Refreezing time of a heat store: conductivity and external resistance from timed runs

1. Model and conventions

The model store is a plane layer of erythritol, cooled from one face through an aluminium housing. Its refreezing time depends on the thermal conductivity k of the frozen layer and on the resistance r between housing and coolant. This page infers both from timed runs and follows the errors of the readings into the results. The premises are these:

• Heat flows in one dimension. The coordinate x runs from the inner face of the housing wall into the layer, and the far face is insulated.
• At time zero the whole layer is liquid, and both liquid and wall are at the melting point Tₘ. Freezing starts at once, without supercooling. The front, at x = X, and the remaining liquid stay at Tₘ.
• The solid stays in contact with the wall, and the liquid with the solid. The thickness s is that of the fully frozen layer. The latent heat per volume of solid is Λ = ρL, with ρ the density of the solid and L the latent heat per mass.
• The wall is isothermal, at the temperature of the solid that touches it. It is joined to a sink at Tₘ − ΔT through the area-specific resistance r, which is the temperature drop per unit heat flux.
• The quantities k, r, Λ and ΔT are positive, constant and the same in all runs.

Sections 3 to 7 are quasi-steady: the heat capacities of solid and wall are set to zero. Section 8 restores them and bounds their effect.

2. The data and the problem

All readings are made for the exercise and rounded as data are. What is inferred from them belongs to the model store and is no statement about real erythritol or aluminium. Each quoted error is one standard deviation. The errors are taken as independent and Gaussian, and they are propagated to first order.

Five layers are frozen with the sink at ΔT = 10.0 K below the melting point. The time t is read when the front reaches the far face.

Run 1: s = 2.00 mm, t = 423 s
Run 2: s = 3.00 mm, t = 705 s
Run 3: s = 5.00 mm, t = 1540 s
Run 4: s = 8.00 mm, t = 3150 s
Run 5: s = 12.00 mm, t = 6390 s

Each time has a relative error εₜ = 2 %, and each thickness an error σₛ = 0.02 mm. The error of ΔT is 0.1 K; it is a calibration offset shared by all five runs.

In a separate calorimeter run, a sample of solid volume V = 2.00 cm³ takes up the heat H = 960 J while melting at Tₘ. The relative errors are 1 % for V and 1 % for H.

The problem has four parts:

(a) Which combinations of Λ, k and r do the times determine?
(b) What are k and r, and what are their errors?
(c) How thick a layer refreezes in t* = 1800 s at the same sink setting?
(d) How far can the heat capacities of solid and wall shift the inferred k and r?

3. The forward law

Without heat capacity, the heat flux q is the same at every depth in the solid and through r. The frozen part adds the resistance X/k in series with r, so the resistance between the front and the sink is

R(X) = r + X/k,

and q = ΔT/R(X). This flux removes the latent heat released at the front:

Λ dX/dt = ΔT/(r + X/k).

Separating the variables and integrating from X = 0 to X = s gives the quasi-steady refreezing time

t₀ = (Λ/ΔT) (s²/(2k) + r s).   (1)

Define ℓ = kr, the thickness of solid whose resistance equals r. The ratio of the first term of (1) to the second is s/(2ℓ). The external resistance therefore supplies the larger part of the time for s < 2ℓ, and the solid does so for s > 2ℓ.

4. What the times determine

Dividing (1) by s gives a straight line for y = t/s:

y = a + b s,   a = G r,   b = G/(2k),   G = Λ/ΔT.   (2)

For any positive factor μ, the replacement of (Λ, k, r) by (μΛ, μk, r/μ) leaves a and b unchanged. Freezing times that obey (1) thus cannot fix all three parameters, whatever thicknesses and sink temperatures are used. With ΔT known, they fix Λr and Λ/k, and with them

ℓ = a/(2b).   (3)

This answers (a). The calorimeter removes the freedom in μ, since it gives Λ = H/V = 480 J/cm³. Then

k = G/(2b),   r = a/G.   (4)

5. Fitting the line

The thickness enters both coordinates of (2), so its error has to be followed through the residual e = t/s − a − bs. Changes δt and δs in the readings change the residual by

δe = δt/s − (y/s + b) δs.

The variance of the residual of run i is therefore

σᵢ² = (εₜ yᵢ)² + (yᵢ/sᵢ + b)² σₛ².   (5)

In (5) we use for b the slope between runs 1 and 5, 32.1 s/mm², and from then on treat the weights wᵢ = 1/σᵢ² as fixed numbers. The offset of ΔT is left out of (5): it is common to all runs and enters through G in (4).

The fit minimises χ² = Σ wᵢ eᵢ², where sums run over the five runs. Define

W = Σ wᵢ,   s̄ = Σ wᵢ sᵢ/W,   ȳ = Σ wᵢ yᵢ/W,   D = Σ wᵢ (sᵢ − s̄)².

Setting the derivatives of χ² with respect to a and b to zero gives a = ȳ − b s̄ and b = Σ wᵢ (sᵢ − s̄) yᵢ/D. Both are linear in the yᵢ:

b = Σ βᵢ yᵢ,   βᵢ = wᵢ (sᵢ − s̄)/D,
a = Σ αᵢ yᵢ,   αᵢ = wᵢ/W − s̄ βᵢ.   (6)

Because the runs are independent, var(b) = Σ βᵢ² σᵢ², var(a) = Σ αᵢ² σᵢ² and cov(a,b) = Σ αᵢ βᵢ σᵢ². With wᵢ σᵢ² = 1 and Σ wᵢ (sᵢ − s̄) = 0, these sums become

var(b) = 1/D,   var(a) = 1/W + s̄²/D,   cov(a,b) = −s̄/D.   (7)

The data give s̄ = 4.32 mm and

a = (144.2 ± 5.2) s/mm,
b = (31.9 ± 1.0) s/mm².

Their correlation coefficient, cov(a,b) divided by the two standard deviations, is -0.84. It is negative because the line passes through (s̄, ȳ) with s̄ > 0: at fixed ȳ, a steeper line has a lower intercept. The individual runs compare with the line as follows.

Run 1: y = (211.5 ± 5.0) s/mm, e/σ = 0.68
Run 2: y = (235.0 ± 5.2) s/mm, e/σ = -0.96
Run 3: y = (308.0 ± 6.4) s/mm, e/σ = 0.64
Run 4: y = (393.8 ± 8.0) s/mm, e/σ = -0.74
Run 5: y = (532.5 ± 10.8) s/mm, e/σ = 0.47

Five readings and two parameters leave three degrees of freedom, for which χ² has mean 3 and standard deviation √6. The fit gives χ² = 2.57, within one standard deviation of that mean. The scatter is consistent with (1) and the stated errors.

Dividing (1) by s gave the straight line (2), and the plot shows the five readings of y = t/s, all at ΔT = 10.0 K, lying close to the fitted line. The horizontal line at the intercept a = 144.2 s/mm is the part of y due to the external resistance, and the rise bs above it is the part due to the frozen solid. The two are equal at s = 2ℓ = 4.5 mm, so the external resistance supplies most of the time in runs 1 and 2, and the solid in runs 3 to 5.

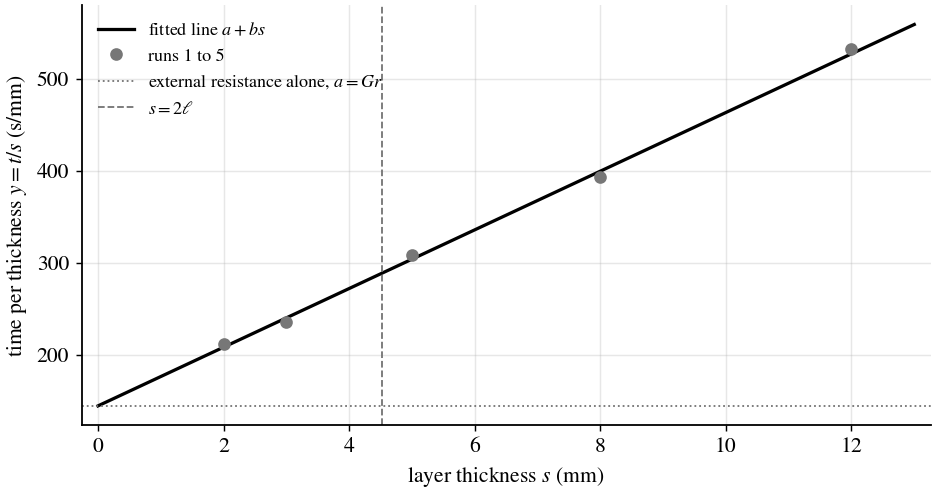

6. The parameters and their errors

Write ε(f) for the relative standard deviation of a quantity f. Since G = H/(V ΔT) is built from three independent readings,

ε(G)² = ε(H)² + ε(V)² + ε(ΔT)²,

which gives ε(G) = 1.7 %. The logarithmic differentials of (3) and (4) are

δk/k = δG/G − δb/b,
δr/r = δa/a − δG/G,
δℓ/ℓ = δa/a − δb/b.

The error of G is independent of those of a and b. Squaring and averaging therefore gives

ε(k)² = ε(b)² + ε(G)²,
ε(r)² = ε(a)² + ε(G)²,
ε(ℓ)² = ε(a)² + ε(b)² − 2 cov(a,b)/(ab).   (8)

With ε(a) = 3.6 % and ε(b) = 3.1 %, the answer to (b) is

k = (0.752 ± 0.027) W/(m K), an error of 3.6 %,
r = (30.0 ± 1.2) cm² K/W, an error of 4.0 %,
ℓ = (2.26 ± 0.14) mm, an error of 6.4 %.

The two terms of (1) are equal at 2ℓ = 4.5 mm, inside the range of thicknesses measured. Although ℓ is free of the error of G, its relative error exceeds those of k and r, because by (8) it contains both ε(a) and ε(b), each larger than ε(G). The negative correlation of a and b raises it further.

Averaging the product of the first two differentials gives

cov(k,r)/(kr) = −cov(a,b)/(ab) − ε(G)².   (9)

The fit contributes a positive term and the common factor G a negative one. Here the fit prevails, and the correlation coefficient of k and r is 0.45. By (8), further timed runs with the same calibration can reduce ε(a) and ε(b), but they cannot bring ε(k) or ε(r) below ε(G).

7. The layer that refreezes in a given time

The thickness s* that freezes in the time t* is the positive root of a s + b s² = t*:

s* = (√(a² + 4bt*) − a)/(2b).   (10)

At the same sink setting G is not needed, so the calorimeter errors and the offset of ΔT drop out. Differentiating a s* + b s*² = t* at fixed t* gives

δs* = −s* (δa + s* δb)/(a + 2b s*).

By (7), the variance of δa + s* δb is 1/W + (s* − s̄)²/D. Hence

σ(s*) = s* √(1/W + (s* − s̄)²/D)/(a + 2b s*).   (11)

The answer to (c) is s* = (5.582 ± 0.035) mm. Its relative error, 0.62 %, is smaller than that of either k or r. The thickness s* lies within the measured range, where the errors of intercept and slope partly cancel. Dropping cov(a,b) from the calculation would overstate σ(s*) by a factor of 2.4.

8. Bounding the effect of heat capacity

Now give the solid a heat capacity C per volume and the wall a heat capacity C_w per area. Let θ = Tₘ − T be the temperature deficit, and let the subscripts x and t denote partial derivatives. The heat equation, the balance at the front and the balance of the wall read

C θₜ = k θₓₓ   for 0 < x < X,
θ = 0 and Λ dX/dt = −k θₓ   at x = X,
C_w θₜ = k θₓ + (ΔT − θ)/r   at x = 0.   (12)

Weight the sensible heat removed from each place by the resistance between that place and the sink:

M = C ∫ R(x) θ dx + C_w r θ(0),

with the integral taken from 0 to X. Since θ vanishes at the front, the moving limit adds nothing to dM/dt. The heat equation and an integration by parts, with dR/dx = 1/k, give

dM/dt = R(X) k θₓ(X) − r k θₓ(0) + θ(0) + C_w r θₜ(0).

Inserting the two balances of (12) reduces this to

dM/dt = ΔT − Λ R(X) dX/dt.

Initially M = 0. Integration up to the end of freezing therefore yields

t = t₀ + M/ΔT,   (13)

where M is taken at the moment when X = s.

To bound M, compare θ with the steady profile u(x) = ΔT (s − x)/(ℓ + s), which satisfies the heat equation and the wall balance. The difference v = u − θ obeys the heat equation and is non-negative at the start and on the front. At the wall it obeys C_w vₜ = k vₓ − v/r. By the maximum principle, a negative minimum of v would have to lie at the wall. There vₜ ≤ 0 and vₓ ≥ 0, so the left side of the wall condition would be non-positive and the right side positive, which is a contradiction. The same argument applied to θ excludes a negative minimum of θ. Thus 0 ≤ θ ≤ u.

Putting these limits into M and using (13) gives

t₀ ≤ t ≤ t₀ + τ,
τ = C s² (3ℓ + s)/(6k(ℓ + s)) + C_w r s/(ℓ + s).   (14)

With the Stefan number Ste = CΔT/Λ, the relative width of this interval is

τ/t₀ = [(Ste/3) s (3ℓ + s) + 2ℓ C_w ΔT/Λ]/[(ℓ + s)(2ℓ + s)].   (15)

The denominator equals s(3ℓ + s) + 2ℓ². The solid's share of (15) is therefore less than Ste/3, and the wall's share is less than C_w ΔT/(Λs). Equation (1) holds as these two numbers tend to zero.

For the model store take the assumed values C = 2.0 J/(cm³ K) and C_w = 0.25 J/(cm² K). Then Ste = 0.042. Evaluated at the fitted k and r, the bound (15) is 1.7 % for run 1 and 1.4 % for run 5.

Heat capacity raises each yᵢ by an amount between zero and τᵢ/sᵢ. By (6), the resulting shift of b lies between the sum of the negative terms βᵢ τᵢ/sᵢ and the sum of the positive ones. The same holds for a, with αᵢ in place of βᵢ. At fixed G, the differentials of section 6 turn these limits into the answer to (d), stated as the fitted value minus the true one, relative to the fitted value:

k: between -2.8 % and +1.6 %,
r: between -1.6 % and +3.5 %.

For the assumed heat capacities, and to first order in the shifts, the bias from fitting the quasi-steady law (1) is thus smaller in magnitude than the standard errors of 3.6 % in k and 4.0 % in r.